# Time to consume an aluminium pad under a wire bond

A silver wire bonded to an aluminium pad is a diffusion couple with one thin member. An intermetallic layer growing between the two metals draws its aluminium from the pad. The **consumption time** $t_c$ is defined as the time, counted from the start of ageing, at which the unreacted aluminium beneath the bond reaches zero thickness.

## Premises and conventions

The coordinate $z$ is normal to the pad and points from the Al to the Ag. Its origin is kept at the interface between the Al and the compound, so that a layer of thickness $x(t)$ occupies $0\le z\le x$. A flux is the number of atoms crossing unit area in unit time, measured relative to the lattice of the compound and counted positive along $+z$. The chemical potential $\mu_i$ of element $i$ is taken per atom and measured from its value in the pure metal at the same temperature. The absolute temperature is $T$, and $k_B$ is Boltzmann's constant.

The model consists of six premises.

1. **Geometry.** The interfaces are planar and transport is along $z$. The pad has thickness $h$ before any reaction and rests on an inert barrier. No Al is supplied from beside the bond, and the wire contains more Ag than the reaction needs.

2. **Phases.** One compound, $\mathrm{Ag}_\nu\mathrm{Al}$, forms a continuous layer, and the two metals remain pure. The compound is taken in the limit of a vanishing homogeneity range: its chemical potentials can vary with position while its composition stays fixed. The atomic volumes $\Omega_{\rm Al}$ and $\Omega_{\rm Ag}$ of the metals and the volume $v$ of one formula unit of the compound are constants.

3. **Thermodynamics.** The temperature is uniform and the phases are free of stress. Forming one formula unit from the pure metals lowers the Gibbs energy by an amount $\Delta g>0$ that is independent of temperature. Both interfaces are in local equilibrium.

4. **Contact.** Vacancies are created and removed fast enough to stay in local equilibrium. No voids open, and the interfaces remain in contact over their whole area.

5. **Transport.** Each species moves down the gradient of its own chemical potential, with the mobility $D_i/k_BT$ of the Einstein relation and without cross terms:

$$
J_i=-\frac{c_iD_i}{k_BT}\,\frac{\partial\mu_i}{\partial z},\qquad i=\mathrm{Al},\ \mathrm{Ag}. \tag{1}
$$

Here $c_i$ is the number density of species $i$ in the compound, and the diffusivity $D_i$ is uniform across the layer.

6. **Activation.** The two diffusivities have constant prefactors and a common activation energy $E$, so that $D_i=D_{i0}\exp(-E/k_BT)$.

The temperature is constant in time and no current flows, except in the two sections that introduce a temperature history and a direct current.

## The layer thickness at which the pad is used up

Let $N$ be the number of formula units of compound per unit area of the bond. Each unit contains one Al atom and $\nu$ Ag atoms. Since the metals remain pure, every atom that has left either metal is in the compound. The layer thickness $x$, the consumed Al thickness $u$ and the consumed Ag thickness $w$ are therefore

$$
x=Nv,\qquad u=N\Omega_{\rm Al},\qquad w=\nu N\Omega_{\rm Ag}. \tag{2}
$$

Eliminating $N$ between the first two relations gives

$$
x=\beta u,\qquad \beta\equiv\frac{v}{\Omega_{\rm Al}}. \tag{3}
$$

The ratio $\beta$ is the thickness of compound made from unit thickness of aluminium. It follows from counting atoms and contains no diffusivity. If the reaction conserves volume, then $v=\Omega_{\rm Al}+\nu\Omega_{\rm Ag}$ and $\beta=1+\nu\Omega_{\rm Ag}/\Omega_{\rm Al}$, which becomes $\nu+1$ for equal atomic volumes. Equation (3) holds whether or not volume is conserved.

The pad is consumed when $u=h$. At that moment the layer has the thickness

$$
X=\beta h, \tag{4}
$$

and the wire has lost a thickness $\nu h\,\Omega_{\rm Ag}/\Omega_{\rm Al}$ of silver. This is the supply of Ag that premise 1 requires.

## Chemical potentials at the interfaces

The Gibbs energy of a formula unit is the sum of the chemical potentials of its atoms. With the pure metals as the zero, premise 3 gives at every point of the layer

$$
\mu_{\rm Al}+\nu\mu_{\rm Ag}=-\Delta g. \tag{5}
$$

At $z=0$ the compound is in equilibrium with pure Al, so $\mu_{\rm Al}=0$ there, and Eq. (5) fixes $\mu_{\rm Ag}$. At $z=x$ it is in equilibrium with pure Ag, so $\mu_{\rm Ag}=0$, and Eq. (5) fixes $\mu_{\rm Al}$. The boundary values are

$$
\begin{aligned}
z=0:&\qquad \mu_{\rm Al}=0, & \mu_{\rm Ag}&=-\Delta g/\nu,\\
z=x:&\qquad \mu_{\rm Al}=-\Delta g, & \mu_{\rm Ag}&=0.
\end{aligned} \tag{6}
$$

An Al atom crossing from the pad to the wire thus descends by $\Delta g$ in chemical potential, and an Ag atom crossing the other way descends by $\Delta g/\nu$. Neither drop depends on the layer thickness or on how much Al remains. The boundary values (6) therefore hold unchanged up to the moment at which the pad is consumed.

## Fluxes through the layer

The number densities in the compound are $c_{\rm Al}=1/v$ and $c_{\rm Ag}=\nu/v$. Differentiating Eq. (5) gives $\nu\,\partial\mu_{\rm Ag}/\partial z=-\partial\mu_{\rm Al}/\partial z$, so both fluxes of Eq. (1) can be written with one gradient:

$$
J_{\rm Al}=-\frac{D_{\rm Al}}{vk_BT}\frac{\partial\mu_{\rm Al}}{\partial z},\qquad
J_{\rm Ag}=+\frac{D_{\rm Ag}}{vk_BT}\frac{\partial\mu_{\rm Al}}{\partial z}. \tag{7}
$$

A thin slab moving with the lattice gains atoms of species $i$ at the rate $-\partial J_i/\partial z$ per unit volume. Its composition stays fixed if the gains of Ag and Al are in the ratio $\nu:1$, that is, if $\partial J_{\rm Ag}/\partial z=\nu\,\partial J_{\rm Al}/\partial z$. Substitution of Eq. (7) turns this condition into

$$
\left(D_{\rm Ag}+\nu D_{\rm Al}\right)\frac{\partial^2\mu_{\rm Al}}{\partial z^2}=0. \tag{8}
$$

The bracket is positive, so $\mu_{\rm Al}$ is linear in $z$. The boundary values (6) select $\mu_{\rm Al}=-\Delta g\,z/x$, and Eq. (7) becomes

$$
J_{\rm Al}=\frac{D_{\rm Al}\,\Delta g}{vk_BT\,x},\qquad
J_{\rm Ag}=-\frac{D_{\rm Ag}\,\Delta g}{vk_BT\,x}. \tag{9}
$$

Aluminium flows toward the wire and silver toward the pad. Both fluxes are uniform in $z$, so no atoms accumulate inside the layer and new compound forms at its two faces. Equation (8) contains no time derivative: the fluxes at any instant are set by the thickness and the temperature at that instant.

## The parabolic growth law

Each Al atom that reaches the face $z=x$ combines with $\nu$ atoms of the wire and makes one formula unit. Each group of $\nu$ Ag atoms that reaches the face $z=0$ combines with one atom of the pad and also makes one formula unit. The arrival rates are $J_{\rm Al}$ and $-J_{\rm Ag}$, so

$$
\frac{dN}{dt}=J_{\rm Al}-\frac{J_{\rm Ag}}{\nu}
=\frac{D\,\Delta g}{vk_BT\,x},\qquad
D\equiv D_{\rm Al}+\frac{D_{\rm Ag}}{\nu}. \tag{10}
$$

A fraction $D_{\rm Al}/D$ of the compound forms on the wire side and the rest on the pad side. The pad loses $J_{\rm Al}$ atoms per unit area and time by diffusion into the layer, and a further $-J_{\rm Ag}/\nu$ by reaction in place. The sum is $dN/dt$, as Eq. (2) demands.

The weights in Eq. (10) also satisfy the balance of Gibbs energy. With uniform fluxes and the boundary values (6), the dissipation by diffusion per unit area is

$$
-\int_0^x\sum_i J_i\,\frac{\partial\mu_i}{\partial z}\,dz
=J_{\rm Al}\,\Delta g-J_{\rm Ag}\frac{\Delta g}{\nu}
=\Delta g\,\frac{dN}{dt},
$$

which equals the rate at which the reaction releases Gibbs energy.

Multiplying Eq. (10) by $v$ and using $x=Nv$ gives the equation of motion of the layer,

$$
\frac{dx}{dt}=\frac{K}{x},\qquad K\equiv\frac{D\,\Delta g}{k_BT}. \tag{11}
$$

The growth constant $K$ has the dimensions of a diffusivity. Since $x\,dx/dt=\tfrac12\,d(x^2)/dt$, Eq. (11) states that the rate of increase of $x^2$ is twice $K$. Let $x_0<\beta h$ be the thickness of compound present at $t=0$, formed from the same pad during bonding. Integration at constant temperature gives

$$
x^2=x_0^2+2Kt. \tag{12}
$$

The factor of two belongs to the convention for $K$ set by Eq. (11). A growth constant $K'$ defined instead by $x^2=x_0^2+K't$ is twice $K$.

## Temperature dependence of the growth constant

By premise 6, $D=D_0\exp(-E/k_BT)$ with $D_0=D_{\rm Al,0}+D_{\rm Ag,0}/\nu$. Hence

$$
K(T)=\frac{D_0\,\Delta g}{k_BT}\exp\!\left(-\frac{E}{k_BT}\right). \tag{13}
$$

The prefactor contains $1/T$. To obtain an Arrhenius law with constant coefficients,

$$
K_A(T)=k_0\exp\!\left(-\frac{Q}{k_BT}\right), \tag{14}
$$

choose a reference temperature $T_r$ and require $\ln K_A$ and $\ln K$ to agree there in value and in slope as functions of $b=1/k_BT$. Equation (13) reads $\ln K=\ln(D_0\Delta g\,b)-Eb$, so $-d\ln K/db=E-1/b$. Equality of the slopes fixes $Q$, and equality of the values then fixes $k_0$:

$$
Q=E-k_BT_r,\qquad k_0=\frac{D_0\,\Delta g}{k_BT_r}\exp(-1). \tag{15}
$$

The activation energy of layer growth is thus lower than that of diffusion by $k_BT_r$. Dividing Eq. (13) by Eq. (14) gives the difference between the two forms at any other temperature:

$$
\frac{K}{K_A}=r\exp(1-r),\qquad r\equiv\frac{T_r}{T}. \tag{16}
$$

The logarithm of this ratio is $\ln r+1-r$. It vanishes at $r=1$, is negative elsewhere, and has the leading term $-\tfrac12(r-1)^2$. The two forms therefore agree through first order in $T-T_r$.

## The consumption time

The pad is consumed when the thickness given by Eq. (12) reaches the value $\beta h$ of Eq. (4). Solving for the time gives

$$
t_c=\frac{(\beta h)^2-x_0^2}{2K}. \tag{17}
$$

For a bond that starts without a layer, $x_0\to0$, and a growth constant of the form (14), the growth law is $x^2=2k_0t\exp(-Q/k_BT)$ and

$$
\boxed{\,t_c=\frac{(\beta h)^2}{2k_0}\exp\!\left(\frac{Q}{k_BT}\right).} \tag{18}
$$

Equation (17) holds under premises 1 to 6 at constant temperature and zero current. For $x_0=0$, Eq. (18) coincides with it at $T=T_r$. At another temperature, Eq. (16) shows that the time (17) is longer than the time (18) by the factor $\exp(r-1)/r$. The growth law (12) applies for $0\le t\le t_c$, because the boundary value at $z=0$ requires metallic Al to be present.

**Pad thickness.** For $x_0=0$, doubling $h$ multiplies $t_c$ by four. One factor of two arises because twice as many Al atoms must react, and the other because the mean diffusion distance is doubled. The unreacted thickness follows from Eqs. (3), (12) and (17):

$$
h-u(t)=h\left(1-\sqrt{t/t_c}\,\right). \tag{19}
$$

Half of the pad is gone at $t_c/4$, and the second half takes three times as long as the first.

**Initial layer.** If bonding has already used a fraction $f=x_0/\beta h$ of the pad, Eq. (17) gives $1-f^2$ times the consumption time for $x_0=0$. The loss of time is of second order in $f$.

**Required thickness.** Aluminium remains after a prescribed time $t_L$ if $t_c>t_L$. By Eq. (17) this is the condition

$$
h>h_{\min}=\frac{\sqrt{x_0^2+2Kt_L}}{\beta}. \tag{20}
$$

**Acceleration by temperature.** The geometrical factor cancels in the ratio of the times (18) at two temperatures:

$$
\frac{t_c(T_1)}{t_c(T_2)}=\exp\!\left[\frac{Q}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right]. \tag{21}
$$

## A temperature that varies in time

Let the temperature remain uniform in space but follow a history $T(t)$. The fluxes (9) depend on the instantaneous state, so Eq. (11) still holds with $K=K(T(t))$, and

$$
x^2(t)=x_0^2+2\int_0^tK\big(T(t')\big)\,dt'.
$$

By premise 2 the final thickness $\beta h$ is independent of temperature. Set $x=\beta h$, subtract $x_0^2$, and divide by $(\beta h)^2-x_0^2$. The integrand becomes the reciprocal of the isothermal time (17), and the pad is consumed at the time $t_*$ for which

$$
\int_0^{t_*}\frac{dt}{t_c\big(T(t)\big)}=1. \tag{22}
$$

For a sequence of isothermal stages of durations $t_n$ at temperatures $T_n$, the condition is $\sum_n t_n/t_c(T_n)=1$. Each stage uses a definite fraction of the life of the pad, and the sum of these fractions is independent of the order of the stages.

## A direct current through the bond

Let a constant current density $j$ cross the layer, counted positive when the conventional current runs from the pad to the wire. As a further premise, the current exerts on each atom of species $i$ a uniform electromigration force along $z$,

$$
F_i=Z_i\,q\rho j,
$$

where $q$ is the elementary charge, $\rho$ the resistivity of the compound and $Z_i$ a signed effective charge number. The temperature $T$ is that of the bond with the current flowing and is taken as uniform and constant. The interfaces remain in local equilibrium.

In Eq. (1), $-\partial\mu_i/\partial z$ is now replaced by $F_i-\partial\mu_i/\partial z$, which adds $c_iD_iF_i/k_BT$ to each flux. These additions are uniform in $z$ and leave Eq. (8) and the linear profile unchanged. Inserting the new fluxes into $dx/dt=v(J_{\rm Al}-J_{\rm Ag}/\nu)$ gives

$$
\frac{dx}{dt}=\frac{K}{x}+U,\qquad
U=\frac{D_{\rm Al}F_{\rm Al}-D_{\rm Ag}F_{\rm Ag}}{k_BT}. \tag{23}
$$

The two forces enter with opposite signs because growth needs Al to move along $+z$ and Ag along $-z$. Define the dimensionless drift

$$
s\equiv\frac{U\beta h}{K}
=\frac{\beta h\,q\rho j}{\Delta g}\,
\frac{Z_{\rm Al}D_{\rm Al}-Z_{\rm Ag}D_{\rm Ag}}{D}. \tag{24}
$$

Take $x_0=0$ and put $\xi=x/\beta h$. Separating the variables in Eq. (23) gives, for $s>-1$,

$$
t_c(j)=\int_0^{\beta h}\frac{x\,dx}{K+Ux}
=\frac{(\beta h)^2}{2K}\int_0^1\frac{2\xi\,d\xi}{1+s\xi}.
$$

The identity $\xi/(1+s\xi)=[1-1/(1+s\xi)]/s$ reduces the integral to a linear and a logarithmic term:

$$
\frac{t_c(j)}{t_c(0)}=\frac{2\,[\,s-\ln(1+s)\,]}{s^2}
=1-\frac23s+\frac12s^2-\cdots, \tag{25}
$$

where the series converges for $|s|<1$. The limit $s\to0$ recovers Eq. (17) with $x_0=0$. A positive drift shortens the consumption time and a negative drift lengthens it. For $s\le-1$ the growth rate (23) vanishes at $x=K/|U|\le\beta h$. The time integral diverges logarithmically at that thickness, and the pad is not consumed in any finite time.

## Numerical illustration: an Ag bond on an Al pad at 150 °C

Consider a model Ag–Al bond with a pad of thickness $h=$ 1.0 µm and no initial layer, held at 150 °C, or $T=$ 423.15 K. The reference temperature $T_r$ is set equal to $T$. The parameters in the table are assumed, and the results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Ag atoms per formula unit, $\nu$ | 2 |
| Atomic volume $\Omega_{\rm Al}$ | 0.017 nm³ |
| Atomic volume $\Omega_{\rm Ag}$ | 0.017 nm³ |
| Volume of a formula unit, $v$ | 0.05 nm³ |
| Gibbs energy released per formula unit, $\Delta g$ | 0.2 eV |
| Prefactor $D_{\rm Al,0}$ | 2 × 10⁻⁸ m²/s |
| Prefactor $D_{\rm Ag,0}$ | 2 × 10⁻⁷ m²/s |
| Activation energy of diffusion, $E$ | 1.0 eV |
| Resistivity of the compound, $\rho$ | 3 × 10⁻⁷ Ω m |
| Effective charge numbers, $Z_{\rm Al}=Z_{\rm Ag}$ | −10 |

**Atom balance.** Equation (3) gives $\beta=$ 2.94. The pad is used up when the layer is 2.94 µm thick, by which time it has taken 2 µm of silver from the wire.

**Growth constant.** The thermal energy is $k_BT=$ 36.5 meV, so that $\Delta g/k_BT=$ 5.48. The combined prefactor is $D_0=$ 1.20 × 10⁻⁷ m²/s, and $D=$ 1.48 × 10⁻¹⁹ m²/s. Equation (11) then gives $K=$ 8.09 × 10⁻¹⁹ m²/s. The Arrhenius coefficients of Eq. (15) are $Q=$ 0.964 eV and $k_0=$ 2.42 × 10⁻⁷ m²/s.

**Consumption time.** In Eq. (18) the factor $(\beta h)^2/2k_0$ is 1.79 × 10⁻⁵ s, and the exponent is $Q/k_BT=$ 26.42. Hence

**$t_c=$ 5.34 × 10⁶ s, or 1480 hours.**

After $t_L=$ 1000 hours at this temperature the layer is 2.41 µm thick, and Eq. (19) leaves 179 nm of aluminium. By Eq. (20), a pad must be thicker than 821 nm to outlast that interval. Raising the temperature to 175 °C divides the consumption time by 4.37 according to Eq. (21), giving 340 hours. The correction factor $\exp(r-1)/r$ at that temperature is 1.0016.

Equation (17), with $K(T)$ from Eq. (13), $x_0=0$ and the parameters of the table, gives the consumption time plotted against temperature for the 1.0 µm pad and for pads of half and twice that thickness. Aluminium remains after $t_L=$ 1000 hours wherever a curve lies above the horizontal line. Each doubling of $h$ raises the curve by a factor of four, which nearly makes up for the rise in temperature from 150 to 175 °C.

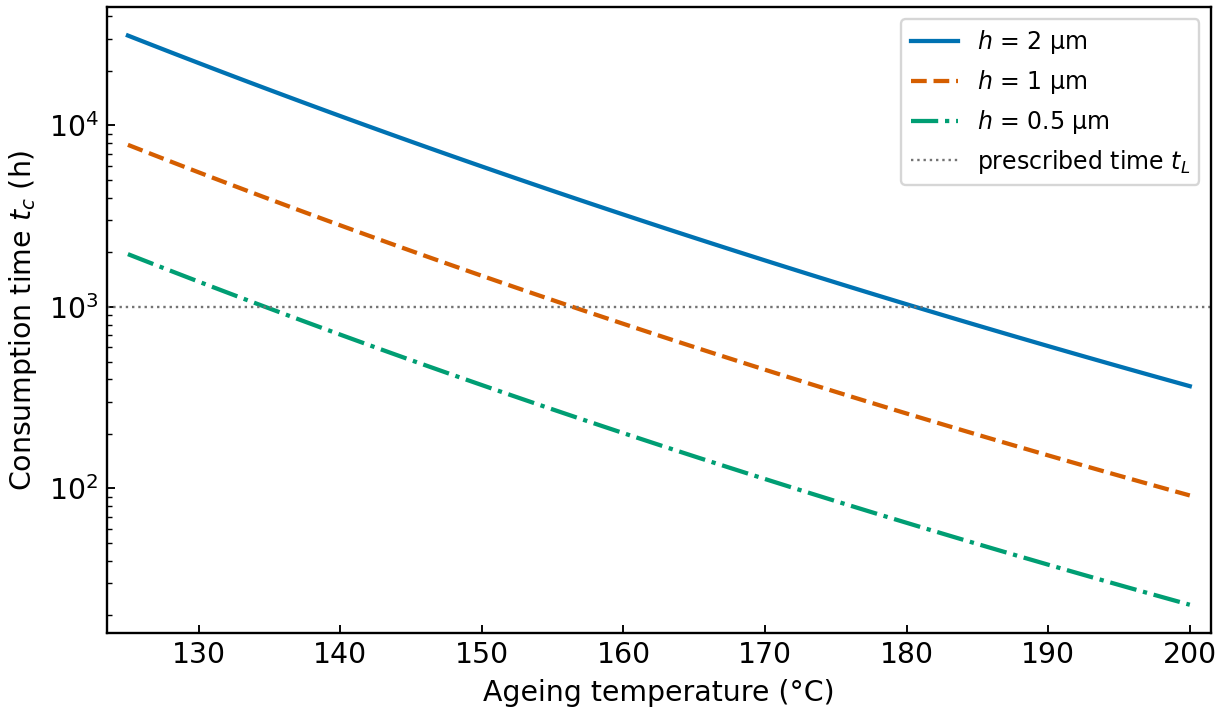

**Current.** At 150 °C, let a current density of 10⁸ A/m² run from the pad to the wire. The negative effective charges push both species toward the pad. Since $D_{\rm Ag}>D_{\rm Al}$ in the model, the gain in Ag transport outweighs the loss in Al transport, and Eq. (24) gives the positive drift $s=$ 0.00662. By Eq. (25) the current shortens the consumption time by 0.44 %, from 1484 to 1478 hours.